MINIMAX THICKNESS ERROR LEFT BY A CONICAL CHUCK

PROBLEM 1. From chuck and wheel to a thickness profile

Lecturer: A wafer of radius r_w turns on a chuck whose surface is a cone. The apex lies on the rotation axis, and at distance r from the axis the surface has the height −g r, with slope g > 0. A cup wheel grinds with a thin, flat rim of radius R that passes over the apex. Find the thickness t(r) when the wheel has stopped descending and removes nothing more.

The premises are these. Chuck and wheel are rigid. The lower face of the wafer follows the cone, and clamping does not change the thickness. The incoming wafer is thick enough to be cut at every radius. Slopes are kept to first order, and r_w < 2R.

Student: I can tilt the wheel. Doesn't that move the rim sideways and spoil the geometry?

Lecturer: Tilt it about a line through the point above the apex. Horizontal distances then change by a factor cos(tilt), which differs from 1 at second order. To first order the rim, seen from above, remains the circle

(x − R)² + y² = R², or x² + y² = 2Rx.

Since x² + y² = r², a rim point at distance r from the axis has

x = r²/(2R), y = ± r √(1 − r²/(4R²)).

The tilted rim has the height z = z₀ + a x − b y, with heights counted from the apex. I choose the direction of +y so that b ≥ 0.

Student: That gives two rim points for each radius. Which one sets the surface?

Lecturer: The wafer turns, so each of its points at radius r passes under both. The lower rim point leaves the final surface, and for b ≥ 0 that is the one with y > 0. Subtracting the chuck height −g r gives

t(r) = z₀ + a r²/(2R) − b r √(1 − r²/(4R²)) + g r.

Student: And if the chuck were a dish instead, with g < 0?

Lecturer: Then −b y and g r would both decrease with r near the axis, and the tilt b could not cancel the linear term. With g > 0 it can.

PROBLEM 2. What the tilts can and cannot remove

Lecturer: Scale the profile, expand it for a wafer small compared with the wheel, and find the error when the tilt b simply cancels the cone's linear term.

Set u = r/r_w, which runs from 0 to 1, and ε = r_w/(2R). Let T be a reference thickness, and define

p = b/g, q = aε/g, c = (z₀ − T)/(g r_w).

Then t = T + g r_w e(u), where

e(u) = u − p φ(u) + q u² + c, φ(u) = u √(1 − ε²u²).

The total thickness variation, TTV, is the largest thickness minus the smallest. So TTV = g r_w W, where W is the maximum of e minus its minimum on 0 ≤ u ≤ 1. The constant c drops out of W.

The square root gives

φ(u) = u − ε²u³/2 + O(ε⁴).

Student: Then I take b = g and a = 0. The linear term is gone, there is no quadratic term, and I'm left with a cubic that no tilt can touch. Isn't that the best I can do?

Lecturer: Work out its range first. With p = 1 and q = 0, and with c = 0,

e(u) = u [1 − √(1 − ε²u²)].

This rises from 0 at the centre to 1 − √(1 − ε²) at the edge. Hence W = ε²/2 + O(ε⁴), and the TTV is g r_w³/(8R²) to leading order.

Student: So where is there room for improvement?

Lecturer: In the lower terms. A small departure of p from 1 brings back a linear term, and q adds a quadratic one. Both can offset part of the cubic. The next question is how far a cubic can be flattened by the terms below it.

PROBLEM 3. The flattest cubic

Lecturer: Let P(u) = u³ + a₂u² + a₁u + a₀ with free real coefficients. Find the least possible range, maximum minus minimum, on 0 ≤ u ≤ 1.

Student: I'd have to search three coefficients. How would I ever know that I had found the bottom?

Lecturer: By a bound that holds for all of them at once. Form the combination

D[P] = (16/3) [P(1) − 2P(3/4) + 2P(1/4) − P(0)].

Put in each power:
for 1: 1 − 2 + 2 − 1 = 0;
for u: 1 − 3/2 + 1/2 = 0;
for u²: 1 − 9/8 + 1/8 = 0;
for u³: 1 − 27/32 + 1/32 = 3/16.

So D[P] = 1, whatever the lower coefficients are.

The positive weights in D are 16/3 and 32/3, with sum 16. The negative weights sum to −16. Replace the values with positive weight by the maximum of P, and those with negative weight by its minimum. This cannot lower the sum, so

1 = D[P] ≤ 16 (max P − min P).

No choice of coefficients gives a range below 1/16.

Student: A lower bound may be out of reach. Is there a cubic that attains it?

Lecturer: Equality asks for the maximum at u = 1/4 and u = 1, and the minimum at u = 0 and u = 3/4. The Chebyshev polynomial T₃(v) = 4v³ − 3v, shifted by v = 2u − 1, does this:

T₃(2u − 1) = 32u³ − 48u² + 18u − 1.

With v = cos θ we have T₃ = cos 3θ, so the values stay between −1 and 1. At u = 0, 1/4, 3/4, 1 they are −1, 1, −1, 1. Division by 32 makes the leading coefficient 1 and the range 2/32 = 1/16. The bound is attained.

Student: Could a different cubic do equally well?

Lecturer: Only one shifted by a constant. Equality fixes the values at the four points once the midpoint of the range is chosen, and four values determine a cubic.

PROBLEM 4. The least TTV to leading order

Lecturer: Find the tilts that turn the residual of Problem 2 into the polynomial of Problem 3. Then show that no other tilts improve the leading order.

Insert the expansion of φ:

e(u) = (1 − p)u + q u² + (pε²/2)u³ + c + O(ε⁴),

for p near 1. The target is (ε²/2) T₃(2u − 1)/32, which is

(ε²/64)(32u³ − 48u² + 18u − 1).

Comparing coefficients gives

1 − p = 9ε²/32, q = −3ε²/4, c = −ε²/64.

The cubic coefficient pε²/2 differs from ε²/2 at order ε⁴, so it matches as well. In the original quantities,

b = g(1 − 9ε²/32), a = −(3/4)εg, z₀ = T − g r_w ε²/64.

The range is W = ε²/32 + O(ε⁴).

Student: You assumed p near 1. The coefficient of u³ is proportional to p, so why not make p small and get rid of the cubic?

Lecturer: Because the cone's linear term then comes back. Take

4e(1/2) − e(1) − 3e(0).

The constant c and the term q u² cancel in it. What remains is

1 − p[4φ(1/2) − φ(1)] = 1 − p[1 + ε²/4 + O(ε⁴)].

The combination is four values of e minus four values of e, so its size is at most 4W. A competitor must have a W no larger than the one just found, which is of order ε². Hence p = 1 + O(ε²) for every competitor.

Student: Fine, p is pinned. But q is still free.

Lecturer: D takes care of q. It gives zero for 1, u and u², so

D[e] = −p D[φ] = p[ε²/2 + O(ε⁴)] = ε²/2 + O(ε⁴).

The weights are those of Problem 3, so D[e] ≤ 16W. Therefore W ≥ ε²/32 + O(ε⁴) for every competitor. The upper and lower bounds agree at order ε², and with ε = r_w/(2R)

TTV = g r_w ε²/32 = g r_w³/(128R²) to leading order in (r_w/2R)².

Student: Compared with my b = g and a = 0?

Lecturer: Your leading term was g r_w³/(8R²), which is 16 times as large. The optimal tilts do not remove the linear and quadratic terms. They leave the amounts that complete the shifted Chebyshev cubic.

PROBLEM 5. A 10-micrometre cone under a real wheel size

Lecturer: A wafer of diameter 200 mm is ground by a wheel of rim diameter 300 mm. The chuck falls by 10 µm from the apex to the wafer edge. Find the least TTV to leading order, and then bracket the least TTV with the square root kept whole.

The radii are r_w = 100 mm and R = 150 mm. The slope is g = 1.00 × 10⁻⁴, and ε = r_w/(2R) = 1/3. The leading-order result is

TTV = g r_w³/(128R²) = 34.7 nm.

The leading-order tilts are b = 9.69 × 10⁻⁵ and a = −2.50 × 10⁻⁵, both as slopes.

Student: With ε² = 1/9 I don't trust a leading order. What does the unexpanded profile say?

Lecturer: Use the same four points uᵢ = 0, 1/4, 3/4, 1 with signs σᵢ = −1, 1, −1, 1. Solve the four linear equations

uᵢ − p φ(uᵢ) + q uᵢ² + c = σᵢE

for p, q, c and E. The solution has p = 0.9678, q = −0.08389 and E = 0.001823.

For the lower bound, take weights λᵢ with

Σλᵢ = 0, Σλᵢuᵢ² = 0, Σλᵢφ(uᵢ) = 0, Σλᵢσᵢ = 1.

They are λ = −0.1727, 0.3370, −0.3273, 0.1630. Their signs are those of σᵢ, so the positive weights sum to 1/2 and the negative ones to −1/2. For any tilts whatever, Σλᵢe(uᵢ) = Σλᵢuᵢ. The four equations show that this number is E. Hence E ≤ W/2, and the least TTV is at least

2E g r_w = 36.451 nm.

Student: And the upper bound? Your four points needn't be the peaks of the residual any more.

Lecturer: So evaluate the range of this very residual. Beyond the linear term, the series of φ has negative coefficients alone. For p > 0 the slope of e is therefore a convex function of u, and e has at most two turning points. They lie at u = 0.2541, a maximum, and u = 0.7550, a minimum. The values there are at least as extreme as those at the ends, which are ±E. The range gives

TTV = 36.469 nm,

and the tilts that produce it are b = pg = 9.68 × 10⁻⁵ and a = qg/ε = −2.52 × 10⁻⁵.

The least TTV of the unexpanded profile thus lies between 36.451 nm and 36.469 nm. The leading-order value is below the lower bound by 1.7 nm.

The wafer is nearly as thin at its centre as in the trough at r = 75.5 mm, and nearly as thick at its edge as on the crest at r = 25.4 mm. The curve is the unexpanded deviation t − T for the tilts b = pg and a = qg/ε just found, with c from the same four equations. The wafer diameter is 200 mm, the rim diameter 300 mm and the fall of the chuck 10 µm.

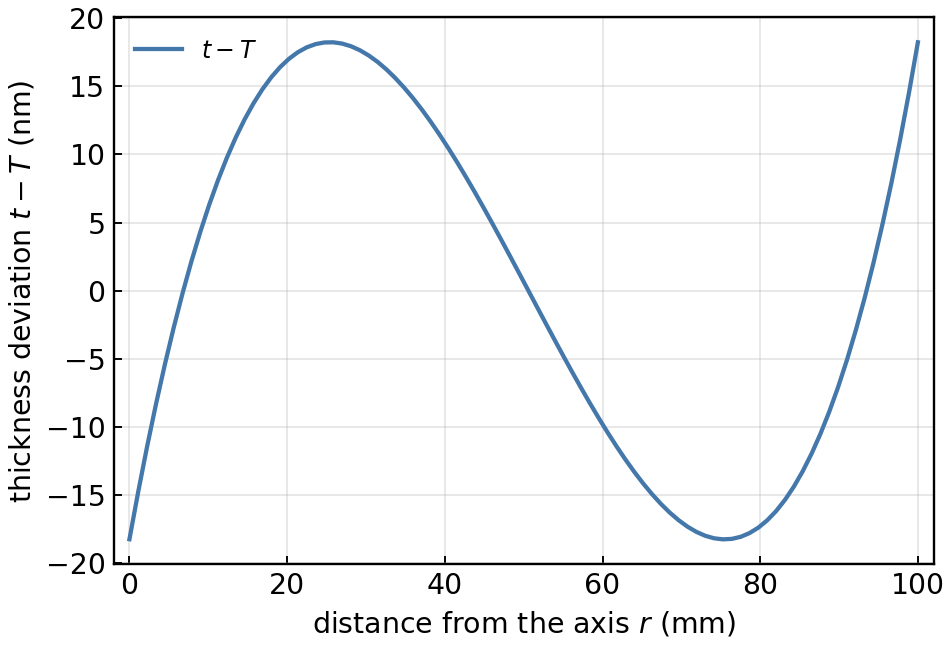

Student: And had I kept b = g and a = 0?

Lecturer: The unexpanded profile of Problem 2 then gives

TTV = g r_w [1 − √(1 − ε²)] = 572 nm.

Student: What does the optimum mean for via reveal?

Lecturer: Suppose that all via tips lie at one common distance from the clamped face, and that grinding stops above them. The silicon left over the tips is then t(r) minus a constant. Between any two vias it differs by no more than the TTV, which is 36.5 nm with the last pair of tilts.